# Virtual phonon exchange and the self-interaction correction

**Student:** Two ions in a crystal do not touch. How does the lattice make their electronic states interact, and why is something subtracted from the result?

**Lecturer:** Let me fix the premises. The setting is a model crystal named after TmVO$_4$. I assume one Tm site per primitive cell, and two electronic states on each site. A pseudospin $\sigma_n$ with eigenvalues $+1$ and $-1$ labels the two states of cell $n$. There are $N$ cells with periodic boundary conditions, and the homogeneous strain is held at zero. The lattice is harmonic and the coupling is linear in the displacements.

**Student:** Which operators appear in the coupling?

**Lecturer:** One component per site, the diagonal $\sigma_n$. Hence all pseudospins in the Hamiltonian commute with each other, and they commute with the phonon operators. Define

$$\sigma(\mathbf q)=\frac{1}{\sqrt N}\sum_n\sigma_n e^{-i\mathbf q\cdot\mathbf R_n},\qquad \sigma(\mathbf q)^\dagger=\sigma(-\mathbf q).$$

With $s$ for the phonon branch, and with zero-point energies dropped, the Hamiltonian is

$$H=\sum_{\mathbf qs}\hbar\omega_{\mathbf qs}a^\dagger_{\mathbf qs}a_{\mathbf qs}+\sum_{\mathbf qs}\xi_s(\mathbf q)\,(a_{\mathbf qs}+a^\dagger_{-\mathbf qs})\,\sigma(-\mathbf q).$$

I take $\omega_{\mathbf qs}=\omega_{-\mathbf qs}>0$ and $\xi_s(-\mathbf q)=\xi_s(\mathbf q)^*$. Rigid translations have zero frequency. The coupling depends on relative displacements, so they drop out of it, and they are left out of the sums.

**Student:** Why does the phonon at $\mathbf q$ meet the pseudospin at $-\mathbf q$?

**Lecturer:** Because a local coupling $\sum_nQ_n\sigma_n$ becomes $\sum_{\mathbf q}Q(\mathbf q)\sigma(-\mathbf q)$ when both factors are Fourier transformed with the same convention. The choice also makes $H$ Hermitian: the adjoint of the term at $\mathbf q$ is the term at $-\mathbf q$.

## Completing the square

**Student:** The creation operator carries $-\mathbf q$ and the annihilation operator carries $\mathbf q$. That looks awkward for a square.

**Lecturer:** Rename $\mathbf q\to-\mathbf q$ in the part with the creation operator. Since $\xi_s(-\mathbf q)=\xi_s(\mathbf q)^*$, the coupling becomes

$$\sum_{\mathbf qs}\left[\xi_s(\mathbf q)\sigma(-\mathbf q)a_{\mathbf qs}+\xi_s(\mathbf q)^*\sigma(\mathbf q)a^\dagger_{\mathbf qs}\right].$$

Now define a displaced operator,

$$b_{\mathbf qs}=a_{\mathbf qs}+\alpha_{\mathbf qs},\qquad \alpha_{\mathbf qs}=\frac{\xi_s(\mathbf q)^*\sigma(\mathbf q)}{\hbar\omega_{\mathbf qs}}.$$

Multiplying out gives

$$\hbar\omega\,b^\dagger b=\hbar\omega\,a^\dagger a+\xi\,\sigma(-\mathbf q)a+\xi^*\sigma(\mathbf q)a^\dagger+\frac{|\xi|^2}{\hbar\omega}\sigma(\mathbf q)\sigma(-\mathbf q),$$

where the labels $\mathbf q,s$ on $a$, $b$, $\xi$ and $\omega$ are understood. The first three terms are those of $H$, so

$$H=\sum_{\mathbf qs}\hbar\omega_{\mathbf qs}b^\dagger_{\mathbf qs}b_{\mathbf qs}-\sum_{\mathbf qs}\frac{|\xi_s(\mathbf q)|^2}{\hbar\omega_{\mathbf qs}}\sigma(\mathbf q)\sigma(-\mathbf q).$$

**Student:** You hid pseudospins inside $b$. Are the phonons really decoupled?

**Lecturer:** A unitary transformation settles that. Let

$$U=e^S,\qquad S=\sum_{\mathbf qs}(\alpha_{\mathbf qs}a^\dagger_{\mathbf qs}-\alpha^\dagger_{\mathbf qs}a_{\mathbf qs}).$$

The operator $S$ is anti-Hermitian, so $U$ is unitary. The commutator is $[a_{\mathbf qs},S]=\alpha_{\mathbf qs}$. Since $\alpha_{\mathbf qs}$ contains pseudospins alone, it commutes with $S$, and the series of nested commutators stops:

$$U^\dagger a_{\mathbf qs}U=a_{\mathbf qs}+\alpha_{\mathbf qs}=b_{\mathbf qs},\qquad U^\dagger\sigma_nU=\sigma_n.$$

Therefore

$$UHU^\dagger=\sum_{\mathbf qs}\hbar\omega_{\mathbf qs}a^\dagger_{\mathbf qs}a_{\mathbf qs}-\frac12\sum_{\mathbf q}K(\mathbf q)\sigma(\mathbf q)\sigma(-\mathbf q),$$

$$K(\mathbf q)=\sum_s\frac{2|\xi_s(\mathbf q)|^2}{\hbar\omega_{\mathbf qs}}.$$

The two parts commute and act on different variables. The partition function is thus a phonon factor times a pseudospin factor. No expansion in the coupling was made.

**Student:** So where did you need the pseudospins to commute?

**Lecturer:** In stopping the series and in leaving $\sigma_n$ unchanged. Suppose $H$ also contained the Pauli operator $\sigma^x_n$, which flips $\sigma_n$. Write $S=\sum_n\sigma_nX_n$, where

$$X_n=\frac1{\sqrt N}\sum_{\mathbf qs}\frac{\xi_s(\mathbf q)^*e^{-i\mathbf q\cdot\mathbf R_n}a^\dagger_{\mathbf qs}-\xi_s(\mathbf q)e^{i\mathbf q\cdot\mathbf R_n}a_{\mathbf qs}}{\hbar\omega_{\mathbf qs}}.$$

The commutator $[X_n,X_m]$ is a sum of terms odd in $\mathbf q$, with even weights $|\xi_s|^2/(\hbar\omega_{\mathbf qs})^2$, so it vanishes. Since $\sigma_n$ and $\sigma^x_n$ anticommute,

$$U\sigma^x_nU^\dagger=e^{2\sigma_nX_n}\sigma^x_n=\sigma^x_n\cosh2X_n+i\sigma^y_n\sinh2X_n.$$

Phonon operators would remain attached to the flip. The separation we found belongs to the Hamiltonian with commuting pseudospins.

## Taking out the ion's action on itself

**Student:** Then $K(\mathbf q)$ is the interaction, and we are done.

**Lecturer:** Go back to sites before you decide. Define

$$K_{nm}=\frac1N\sum_{\mathbf q}K(\mathbf q)e^{i\mathbf q\cdot(\mathbf R_n-\mathbf R_m)}.$$

Because $K(\mathbf q)$ is even, $K_{nm}$ is real and symmetric, and

$$-\frac12\sum_{\mathbf q}K(\mathbf q)\sigma(\mathbf q)\sigma(-\mathbf q)=-\frac12\sum_{nm}K_{nm}\sigma_n\sigma_m.$$

What does the double sum contain when $n=m$?

**Student:** A site paired with itself. Its coefficient is the average of $K$ over the zone.

**Lecturer:** Call this average $\nu$:

$$K_{nn}=\nu=\frac1N\sum_{\mathbf q}K(\mathbf q).$$

Since $\sigma_n^2=1$, the diagonal terms add up to $-N\nu/2$, whatever the configuration. The rest couples different sites. Put $J_{nm}=K_{nm}-\nu\delta_{nm}$. The Fourier transform of $\nu\delta_{nm}$ is the constant $\nu$, hence

$$\boxed{\;UHU^\dagger=\sum_{\mathbf qs}\hbar\omega_{\mathbf qs}a^\dagger_{\mathbf qs}a_{\mathbf qs}-\frac{N\nu}{2}-\frac12\sum_{\mathbf q}J(\mathbf q)\sigma(\mathbf q)\sigma(-\mathbf q)\;}$$

$$J(\mathbf q)=K(\mathbf q)-\nu,\qquad \sum_{\mathbf q}J(\mathbf q)=NJ_{nn}=0.$$

**Student:** The zone sum of the interaction is zero. Doesn't that say the lattice mediates no net interaction?

**Lecturer:** It says that no site interacts with itself. The total coupling of one site to the others is a different quantity,

$$\sum_{m\ne n}J_{nm}=J(0)=K(0)-\nu,$$

which need not vanish. The zero zone sum has another consequence: unless $J(\mathbf q)$ vanishes everywhere, it is positive at some wavevectors and negative at others.

**Student:** What is $\nu$ physically?

**Lecturer:** Let a single site, say $n=0$ at the origin, couple to the same phonons. In the Hamiltonian, $\sigma(\mathbf q)$ is then replaced by $\sigma_0/\sqrt N$. The same square leaves the energy

$$-\frac1N\sum_{\mathbf qs}\frac{|\xi_s(\mathbf q)|^2}{\hbar\omega_{\mathbf qs}}\sigma_0^2=-\frac{\nu}{2}.$$

This lowering is the Jahn-Teller energy of one ion in the lattice, written $-E_{\rm JT}$ with $E_{\rm JT}>0$. Hence

$$\nu=2E_{\rm JT}.$$

The constant $-N\nu/2=-NE_{\rm JT}$ is the sum of these single-ion relaxation energies.

## Two cells as a check

**Student:** I would trust this more if I could see it in a system I can solve by hand.

**Lecturer:** Take two cells with one coordinate each and the potential

$$\frac{M\omega_0^2}{2}(Q_1^2+Q_2^2-2cQ_1Q_2)+g(Q_1\sigma_1+Q_2\sigma_2),\qquad 0<c<1.$$

The normal coordinates $Q_\pm=(Q_1\pm Q_2)/\sqrt2$ have squared frequencies $\omega_0^2(1\mp c)$. They feel the forces $-g(\sigma_1\pm\sigma_2)/\sqrt2$. Completing both squares gives the energy

$$-\frac{K_+}{4}(\sigma_1+\sigma_2)^2-\frac{K_-}{4}(\sigma_1-\sigma_2)^2,\qquad K_\pm=\frac{g^2}{M\omega_0^2(1\mp c)}.$$

Expand with $\sigma_1^2=\sigma_2^2=1$:

$$-\frac{K_++K_-}{2}-\frac{K_+-K_-}{2}\,\sigma_1\sigma_2.$$

**Student:** The average of the two $K$ values is $\nu$, so the first term is $-2\times\nu/2$. The second is $-J_{12}\sigma_1\sigma_2$.

**Lecturer:** Yes. The factor $1/2$ in the general formula is compensated because it counts the pair as 12 and as 21. If $c=0$, then $K_+=K_-$, and the interaction vanishes while the relaxation energy stays.

## Does a constant matter?

**Student:** Here is my real objection. You shifted the energy of every configuration by the same constant. Nothing observable can depend on that.

**Lecturer:** For the full pseudospin Hamiltonian you are right: $K$ and $J$ give the same energy differences and the same thermal averages. The difference enters when you approximate. In the molecular-field approximation, the other pseudospins acting on site $n$ are replaced by their mean $m=\langle\sigma\rangle$, taken uniform here. Then site $n$ has energy $-h\sigma_n$ with

$$h=\sum_{l\ne n}J_{nl}\,m=J(0)m,$$

and the Boltzmann average over its two states is

$$m=\tanh\frac{J(0)m}{k_BT}.$$

For $m>0$ the right side is concave when $J(0)>0$, and its slope at the origin is $J(0)/k_BT$. A nonzero solution therefore exists when $k_BT<J(0)$, and the transition temperature of this approximation is

$$T_D=\frac{J(0)}{k_B}=\frac{K(0)-2E_{\rm JT}}{k_B}.$$

**Student:** Had I kept $K$, I would have found $K(0)/k_B$.

**Lecturer:** And that would have replaced one factor of $\sigma_n^2$ by its mean, so that the ion was ordered by its own field. Test it on cells that do not talk to each other. Their phonon frequencies and couplings do not depend on $\mathbf q$, so $K(\mathbf q)=\nu$ and $J(\mathbf q)=0$. Each cell is separately unchanged when its $\sigma_n$ and its displacement both change sign, so $\langle\sigma_n\rangle=0$ at every temperature $T>0$. The form with $J$ gives no transition. The form with $K$ gives a transition at $\nu/k_B$, which is false.

**Student:** I have a counterargument. In the ordered crystal the lattice is distorted. The ion sits in that distortion, and its energy there contains all of $K(0)$. So why isn't $K(0)m$ the field?

**Lecturer:** Let us calculate the distortion for one coordinate $Q_n$ per cell with coupling $gQ_n\sigma_n$. For a fixed configuration, $\langle b_{\mathbf q}\rangle=0$, so $\langle a_{\mathbf q}\rangle=-\alpha_{\mathbf q}$. In this model $Q(\mathbf q)=\sqrt{\hbar/2M\omega_{\mathbf q}}\,(a_{\mathbf q}+a^\dagger_{-\mathbf q})$ and $\xi(\mathbf q)=g\sqrt{\hbar/2M\omega_{\mathbf q}}$. Hence

$$\langle Q(\mathbf q)\rangle=-\frac{g\,\sigma(\mathbf q)}{M\omega_{\mathbf q}^2}=-\frac{K(\mathbf q)}{g}\sigma(\mathbf q),\qquad \langle Q_n\rangle=-\frac1g\sum_lK_{nl}\sigma_l.$$

So the distortion does contain the full $K$, including the part $-\nu\sigma_n/g$ which ion $n$ made itself.

**Student:** That supports me.

**Lecturer:** Now flip $\sigma_n$. If the lattice is frozen at this mean distortion, the cost is

$$-2g\langle Q_n\rangle\sigma_n=2\nu+2\sigma_n\sum_{l\ne n}J_{nl}\sigma_l.$$

If the lattice relaxes to the new configuration, the boxed Hamiltonian gives the cost

$$2\sigma_n\sum_{l\ne n}J_{nl}\sigma_l.$$

The difference $2\nu=4E_{\rm JT}$ is returned because the ion's own distortion changes sign with it. The populations of the two states in thermal equilibrium follow from the Hamiltonian in which the lattice can respond. That is why the field is $J(0)m$.

**Student:** So $K(0)$ sets the size of the distortion, and $J(0)$ sets the ordering field. I withdraw the objection.

## A numerical illustration for the TmVO$_4$ model

**Student:** Put numbers in. How much does the correction change?

**Lecturer:** We need a dispersion. I use a simple tetragonal model lattice with one distortion coordinate per cell and the potential

$$\frac{M\omega_0^2}{2}\sum_n\left[Q_n^2-\eta_aQ_n(Q_{n+\hat x}+Q_{n+\hat y})-\eta_cQ_nQ_{n+\hat z}\right]+g\sum_nQ_n\sigma_n.$$

Here $n+\hat x$ is the next cell along $x$, and likewise for $y$ and $z$. With $q_x,q_y,q_z$ measured in inverse lattice spacings along their axes, the Fourier transform gives

$$\omega_{\mathbf q}^2=\omega_0^2[1-u(\mathbf q)],\qquad u=\eta_a(\cos q_x+\cos q_y)+\eta_c\cos q_z.$$

From $\xi(\mathbf q)=g\sqrt{\hbar/2M\omega_{\mathbf q}}$ we obtain

$$K(\mathbf q)=\frac{g^2}{M\omega_{\mathbf q}^2}=\frac{K_0}{1-u(\mathbf q)},\qquad K_0=\frac{2\xi_0^2}{\hbar\omega_0},\qquad \xi_0=g\sqrt{\frac{\hbar}{2M\omega_0}}.$$

The assumed parameters are $\hbar\omega_0=$ 20 meV, $\xi_0=$ 1.5 meV, $\eta_a=$ 0.2 and $\eta_c=$ 0.1. They define the model and are not measured values of TmVO$_4$.

**Student:** How do I know that the uniform state is the one to look at?

**Lecturer:** Here $\eta_a,\eta_c>0$ and $2\eta_a+\eta_c<1$, so $|u|<1$ and $1/(1-u)=1+u+u^2+\dots$ converges. Each cosine is half the sum of two exponentials, so every power of $u$ has nonnegative Fourier coefficients. Thus $J_{nm}\ge0$ for all pairs, and a configuration with all $\sigma_n$ equal minimises $-\frac12\sum_{n\ne m}J_{nm}\sigma_n\sigma_m$.

**Student:** And the zone average?

**Lecturer:** For $N\to\infty$ the sum becomes an integral. For $A>|B|$,

$$\frac1\pi\int_0^\pi\frac{dz}{A-B\cos z}=\frac1{\sqrt{A^2-B^2}}.$$

With $A=1-\eta_a(\cos x+\cos y)$ and $B=\eta_c$ this does the integral over $q_z$, leaving

$$\frac{\nu}{K_0}=W=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{dx\,dy}{\sqrt{[1-\eta_a(\cos x+\cos y)]^2-\eta_c^2}}.$$

Numerical integration gives $W=$ 1.051. With $K_0=$ 0.225 meV, the zone average is $\nu=$ 0.236 meV and the single-ion energy is $E_{\rm JT}=\nu/2=$ 0.118 meV. At the zone centre and at the corner $(\pi,\pi,\pi)$ we have:

| Wavevector | $K(\mathbf q)$ in meV | $J(\mathbf q)=K(\mathbf q)-\nu$ in meV |
|---|---:|---:|
| centre | 0.450 | 0.214 |
| corner | 0.150 | −0.0864 |

**Student:** The corner is negative, as the zero zone sum led me to look for. And the temperature?

**Lecturer:** The molecular-field result of the model is

$$T_D=\frac{K(0)-\nu}{k_B}=\ \text{2.48 K}.$$

Keeping the self-interaction in the same approximation would give $K(0)/k_B=$ 5.22 K, larger by a factor of 2.11. The excess, $\nu/k_B=2E_{\rm JT}/k_B=$ 2.74 K, comes from letting each ion order itself.

The in-plane coupling $\eta_a$ is varied in the plot of the two molecular-field temperatures, with the ratio $\eta_c/\eta_a=1/2$, $\hbar\omega_0=$ 20 meV and $\xi_0=$ 1.5 meV held fixed. At $\eta_a=0$ the cells are independent: $J(0)/k_B$ starts from zero, while $K(0)/k_B$ starts from a false transition at 2.61 K. Both temperatures rise with the coupling, and the curve that keeps the self-interaction stays above the other throughout.

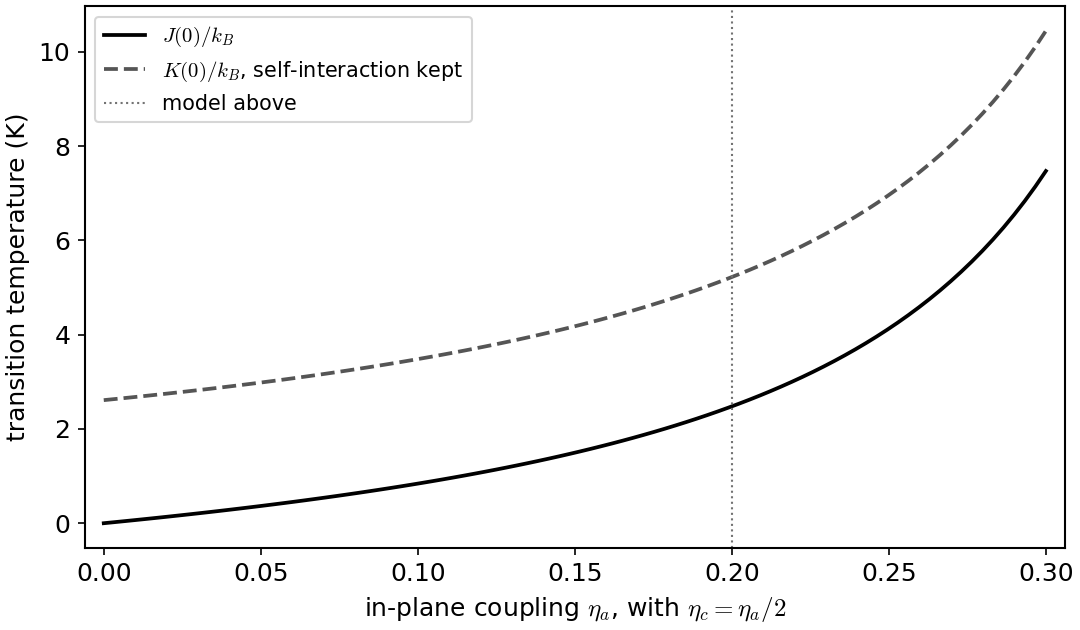

